# How to read a staircase diagram of a self-consistent calculation

At a junction of two semiconductors, the offset $D$ between their mid-gap energies drives charge across the interface. The charge builds a dipole that opposes the offset. In this model of two joined atomic chains, $D$ is therefore found by repetition: compute the charge from the present $D$, obtain an output offset $D_\text{out}$, and move a fraction $m$, the mixing, of the way towards it.

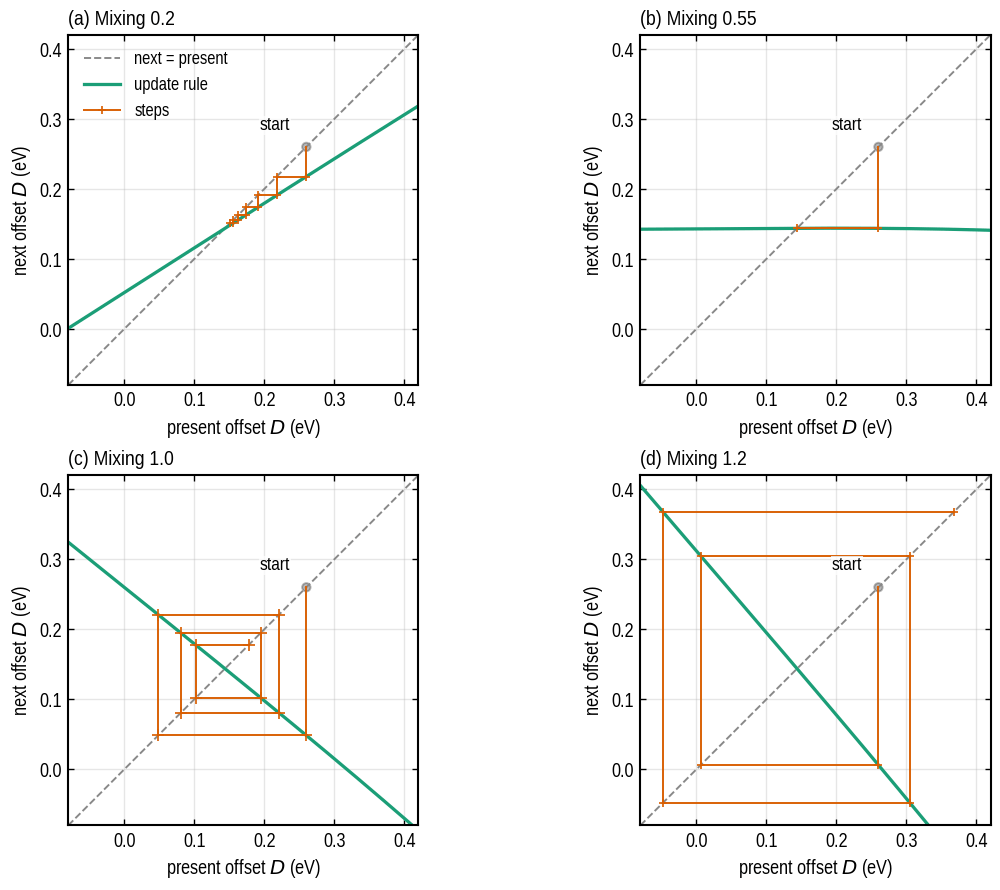

**1. Follow the orange path.** In panel (c), begin at the circle. Go vertically to the teal line: this computes the next offset. Go horizontally to the dashed line: this makes it the present one. Repeat.

**2. Find the solution.** Where teal meets dashed, the offset reproduces itself. Read that value in each panel. It is the same in all four, because at $D_\text{out}=D$ there is nothing left to mix, whatever $m$ is.

**3. Measure the slope there.** In (c), where $m=1$, the teal line falls from about 0.26 eV at $D=0$ to zero near $D=0.32$ eV, so its slope is about $-0.26/0.32=-0.81$. A small error returns with opposite sign and 0.81 of its size. The sign is the dipole at work: too large an offset moves too much charge, which makes the next offset too small. The path circles the solution and closes in.

**4. Predict the other panels.** Since $D_\text{next}=D+m(D_\text{out}-D)$, the slope near the solution is

$$s = 1+m(-0.81-1)=1-1.81\,m .$$

Errors shrink only if $s$ lies between $-1$ and $1$, which here means $0<m<2/1.81\approx1.1$. Panel (d) is beyond this limit, and its squares grow. At $m=1/1.81\approx0.55$ the slope vanishes: look how many updates panel (b) needs. Panel (a), with $s\approx0.64$, creeps in from one side.

So the junction's physics fixes where the lines cross, while the mixing decides whether the repetition can settle there.

Run time: a run of the calculation behind this took 0.34 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
